**Lamb shift of light molecules from the one-electron Darwin term: comments in the margin**

The line under comment reads, for each nucleus A of charge number Z,

E_Lamb(A) / E_Dar(A) = (8α/3π) [ ln (Zα)⁻² − L + 19/30 ],  E_Dar(A) = (π/2) α² Z ρ_A.

Here ρ_A = ⟨Σ_i δ(r_iA)⟩ is the electron density at nucleus A, and L = ln(k₀/(Z² Ry)) is a Bethe logarithm, defined in comments 5 and 7.

**Conventions.** Atomic units are used: ħ = m = e = 4πε₀ = 1 and c = 1/α. Energies are in hartree (Eh), Ry = Eh/2, and mc² = α⁻² Eh. V is the potential energy of the electrons, Q a momentum transfer, and ∇² acts on the electron coordinates.

**Premises.**
(a) The nuclei are fixed points, and the electrons are in a nonrelativistic ground state |0⟩ with energy E₀.
(b) One-loop terms of order α³ are kept, at leading order in Zα, with Zα ≪ 1.
(c) Radiative terms between two electrons are left out.
(d) Spin-dependent terms are left out. Their first-order value is zero in a singlet, and the anomalous spin-orbit term averages to zero over an LS multiplet with weights 2J + 1.
(e) The Bethe logarithm is divided among the nuclei as comment 7 states.

**1. "The Darwin term counts density at the nuclei."**

For a slow electron, the spin-independent potential in momentum space is, to order Q²,

U(Q) = V(Q) [1 − α²Q²/8] G(Q).

This is the Foldy–Wouthuysen reduction. G is the electric form factor of the electron, and G = 1 without radiative corrections. In position space −Q² becomes ∇², so the bracket adds (α²/8)∇²V.

For one nucleus V = −Z/r, and ∇²(1/r) = −4πδ(r). Hence ∇²V = 4πZδ(r), and the added term is (π/2)α²Zδ(r). Summing over electrons and taking the expectation value gives E_Dar(A). The factor to remember is

⟨∇²V⟩_A = 4πZρ_A = 8 E_Dar(A)/α².

Any radiative term of the form C⟨∇²V⟩_A is therefore 8C/α² times the Darwin term.

**2. "The vertex correction gives the electron a radius."**

Write G = F₁ − α²Q²F₂/4. The Schwinger term is F₂(0) = α/2π. At small Q, F₁ = 1 − sα²Q². The slope s diverges for soft photons, so the photon is given a small auxiliary rest energy μ. With ε = (μ/mc²)² and D = w² + ε(1 − w), the one-loop vertex gives

s = (α/2π) ∫₀¹ dw { [w³/3 + w(1 − w)]/D + (w² + 2w − 2) w³/(6D²) }.

Let ℓ = ln(mc²/μ). For ε → 0 the integrals needed are:

∫w/D → ℓ, ∫w²/D → 1, ∫w³/D → 1/2,
∫w³/D² → ℓ − 1/2, ∫w⁴/D² → 1, ∫w⁵/D² → 1/2.

The first fraction yields 1/6 + ℓ − 1. The second yields (1/6)[1/2 + 2 − 2(ℓ − 1/2)] = 7/12 − ℓ/3. The sum is (2/3)ℓ − 1/4, so

s = (α/3π)(ℓ − 3/8).

Since −Q² becomes ∇², the slope adds (α³/3π)(ℓ − 3/8)∇²V to the potential. The Schwinger term adds (α²/4)(α/2π)∇²V = (α³/3π)(3/8)∇²V. The two fractions 3/8 cancel, which leaves (α³/3π) ℓ ∇²V. The result still depends on μ.

**3. "Replace the photon mass by an energy cutoff."**

The binding of the electron matters for soft photons. They must be taken out of the free-electron vertex and treated with the bound states. Let Λ divide the two regions, with μ ≪ Λ and, in hartree, Z² ≪ Λ ≪ Z/α for the nuclei concerned. This window is open because Zα ≪ 1, and it lies below mc².

An electron that takes up momentum Q changes its velocity, in units of c, by αQ. Virtual soft photons multiply the elastic amplitude by exp(−N/2), where N is the mean number of photons that the corresponding classical current emits. For wavenumber k and photon energy ω = √(k² + μ²), both expressed as energies, a conserved current J radiates in proportion to |J|² − |k·J|²/ω². The average over directions is 1 − k²/(3ω²). For μ = 0 this equals 2/3, the value for two transverse polarisations. The mode integral is

N = 4πα (αQ)² ∫ d³k/[(2π)³ 2ω] · (1/ω²)[1 − k²/(3ω²)] = (α/π)(αQ)² I,

I = ∫₀^Λ dk (k²/ω³)[1 − k²/(3ω²)].

Put k = μ sinh t, so that k/ω = tanh t and Λ = μ sinh T. Then

I = ∫₀ᵀ dt (tanh²t − tanh⁴t/3).

The two parts are ∫tanh²t dt = T − tanh T and ∫tanh⁴t dt = T − tanh T − (tanh³T)/3. For Λ ≫ μ, tanh T → 1 and T → ln(2Λ/μ). Therefore

I = T − 1 − (1/3)(T − 4/3) = (2/3)[ln(2Λ/μ) − 5/6].

The factor 1 − N/2 adds (α³/2π) I ∇²V = (α³/3π)[ln(2Λ/μ) − 5/6]∇²V to the potential. Subtracting this soft part from the result of comment 2 leaves

high-energy part = (α³/3π)[ln(mc²/2Λ) + 5/6] ∇²V.

The auxiliary μ has gone. The 5/6 comes from the difference between a mass and an energy cutoff.

**4. "Vacuum polarisation supplies −1/5."**

The one-loop polarisation multiplies V(Q), at small Q, by

1 + (2α/π) α²Q² ∫₀¹ dx x²(1 − x)².

The integral is 1/30, so the factor is 1 + α³Q²/(15π). With −Q² → ∇² the added potential is −(α³/15π)∇²V = (α³/3π)(−1/5)∇²V. It is attractive at a nucleus because ∇²V is positive there. Together with 5/6 it gives 5/6 − 1/5 = 19/30.

**5. "The rest is Bethe's sum."**

Below Λ the photon is treated in the dipole approximation and couples to the total momentum P = Σ_i p_i. In a box of volume Ω, one mode of frequency ω has the squared matrix element (2π/(ωΩ)) |⟨m|P·e|0⟩|², where e is the polarisation vector. The mode density is Ωα³ω² dω/(2π)³ per solid angle. The sum over polarisations and directions gives (8π/3)|P_m0|². Second-order perturbation theory then yields

−(2α³/3π) ∫₀^Λ ω dω Σ_m |P_m0|²/(Δ_m + ω),  Δ_m = E_m − E₀.

The term quadratic in the vector potential gives the same constant per electron in every state and drops out.

Now subtract the same expression with Δ_m = 0. It is proportional to ⟨P²⟩ = ⟨Σ_i p_i²⟩ + ⟨Σ_(i≠j) p_i·p_j⟩. The first piece is the kinetic-energy change due to the electromagnetic mass, which the observed mass already contains. The second is an interaction between electrons, excluded by premise (c). Since ω/(Δ + ω) − 1 = −Δ/(Δ + ω), the remainder is

E_low = (2α³/3π) Σ_m |P_m0|² Δ_m ln(Λ/Δ_m),

where Λ has been taken large compared with the excitation energies that carry the sum. States with P_m0 = 0 do not contribute. Define an average energy k₀ by

ln k₀ = Σ_m |P_m0|²Δ_m ln Δ_m / Σ_m |P_m0|²Δ_m.

Then E_low = (2α³/3π) ln(Λ/k₀) Σ_m |P_m0|²Δ_m.

**6. "The coefficient is a contact density, also with many electrons."**

The closure relation gives

Σ_m |P_m0|²Δ_m = ⟨P·(H − E₀)P⟩ = (1/2) Σ_j ⟨[P_j, [H, P_j]]⟩,

where j runs over x, y, z. The last step averages two forms of the same number: (H − E₀) acting to the right gives [H, P_j], and acting to the left gives −[H, P_j].

P generates a common shift of all electrons. The kinetic energy and the electron–electron repulsion do not change under such a shift, so they commute with P. The nuclear attraction remains, and the double commutator is Σ_i ∇_i²V. Therefore

Σ_m |P_m0|²Δ_m = (1/2) Σ_A ⟨∇²V⟩_A = 2π Σ_A Z_A ρ_A.

The low-energy part becomes (α³/3π) ln(Λ/k₀) Σ_A ⟨∇²V⟩_A. It has the same prefactor as the high-energy part, so Λ cancels:

ln(mc²/2Λ) + ln(Λ/k₀) = ln(mc²/2k₀).

Under premises (a) to (d) the whole molecule has

E_Lamb = (4α³/3) Σ_A Z_A ρ_A [ ln(mc²/2k₀) + 19/30 ].

**7. "Both are contact terms, so their ratio is atomic."**

This conclusion needs one more premise. The k₀ of comment 6 belongs to the whole molecule, since each excitation enters with the logarithm of its own energy. The density at the nuclei fixes the weight of the logarithm but not its mean value.

Premise (e) supplies the missing value. In the term of nucleus A, ln k₀ is replaced by the value for one electron in the 1s state of the bare nucleus A. For such an ion, the scaling r → r/Z multiplies all energies by Z². Its average energy is therefore k₀ = Z² e^L Ry, with L independent of Z. As Ry = Eh/2,

mc²/2k₀ = α⁻²/(Z² e^L) = (Zα)⁻² e^(−L).

The term of nucleus A is then

E_Lamb(A) = (4α³/3) Z ρ_A [ ln (Zα)⁻² − L + 19/30 ].

Division by (π/2)α²Zρ_A turns the prefactor into 8α/3π. This is the line under comment.

**8. "L is a pure number."**

Take Z = 1 and the 1s state. The hydrogen oscillator strengths f fix the weights through |P_m0|²Δ_m = (3/2) f_m Δ_m². For the bound levels n > 1 they are

W_n = 2n [4/(n² − 1)]² [(n − 1)/(n + 1)]^(2n),  Δ_n/Ry = 1 − 1/n².

For a free electron of wavenumber 1/u the weight per unit u is

W(u) = u [4/(1 + u²)]² [1 + coth(πu)] exp(−4u arccot u),  Δ/Ry = 1 + 1/u².

Comment 6 fixes the total weight: with ρ = 1/π the total 2πρ is two. Hence

L = (1/2) { Σ_n W_n ln(1 − 1/n²) + ∫₀^∞ du W(u) ln(1 + 1/u²) } = 2.9841.

The bound levels enter with a negative sign and the continuum with a positive one. If another value L + η is adopted for a nucleus, the ratio changes by −(8α/3π)η, where 8α/3π = 0.619 percent.

**9. "The same ratio is written with a function F."**

For an ns state of a one-electron ion, the self-energy is often expressed as (α/π)(Zα)⁴ mc² F/n³. Since ρ = Z³/(πn³) and mc² = α⁻² Eh, this equals α³Zρ F. Divided by the Darwin term it is 2αF/π. Comparison with comments 3 and 7 gives, at leading order and with the same L,

F = (4/3)[ ln (Zα)⁻² − L + 5/6 ].

Vacuum polarisation contributes (8α/3π)(−1/5) = −8α/(15π). Thus

E_Lamb(A)/E_Dar(A) = 2αF/π − 8α/(15π).

F here is the self-energy alone. If F already contained vacuum polarisation, the last term would count it twice.

**10. "Rescale the Darwin energy."**

The ratio depends on Z through −2(8α/3π) ln Z, so it falls as Z grows. A molecule with unlike nuclei needs its Darwin energy nucleus by nucleus. For a given nucleus the ratio is the same number in the molecule and in the free atom. It therefore also multiplies differences:

ΔE_Lamb = Σ_A R_A ΔE_Dar(A),  R_A = (8α/3π)[ ln (Z_Aα)⁻² − L + 19/30 ].

The charge number Z is varied on a logarithmic axis, with L fixed at 2.9841, and the plot shows the ratio R_A together with its self-energy part alone. Both fall as straight lines, and vacuum polarisation lowers the ratio by the same 0.124 percentage points at every Z.

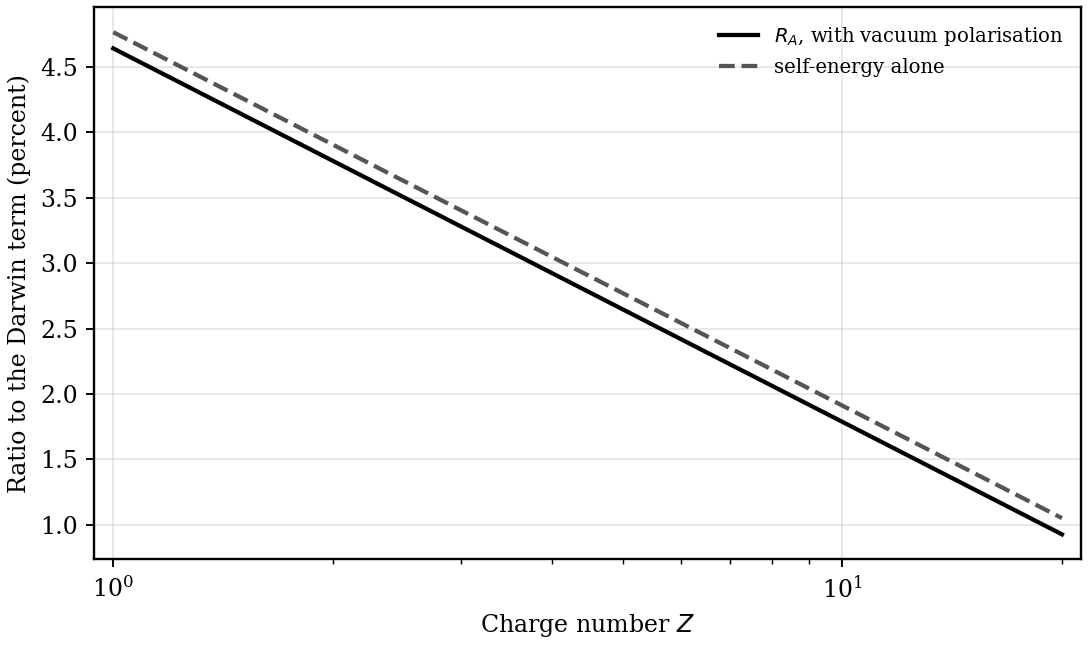

**11. Illustration: atomisation of a model SiO molecule.**

Let Δ denote the free atoms minus the molecule. The contact densities are assumed to be larger in the free atoms, by Δρ_Si = 0.8 a₀⁻³ and Δρ_O = 0.3 a₀⁻³. These are parameters of the model, and the energies below are the model's. The charge numbers are 14 for Si and 8 for O.

| Nucleus | Ratio R_A (percent) | ΔE_Dar (meV) | ΔE_Lamb (meV) |
|---|---|---|---|
| Si | 1.37 | 25.5 | 0.349 |
| O | 2.06 | 5.46 | 0.113 |
| Sum | | 31.0 | 0.462 |

For silicon the steps are ln (Zα)⁻² = 4.562, then a bracket of 2.212, then multiplication by 8α/3π. The Lamb term raises the free atoms more than the molecule, so it increases the atomisation energy of the model by 0.462 meV. The ratio of the two sums is 1.49 percent. It lies between the ratios of the two nuclei because it is their mean, weighted with the positive Darwin differences.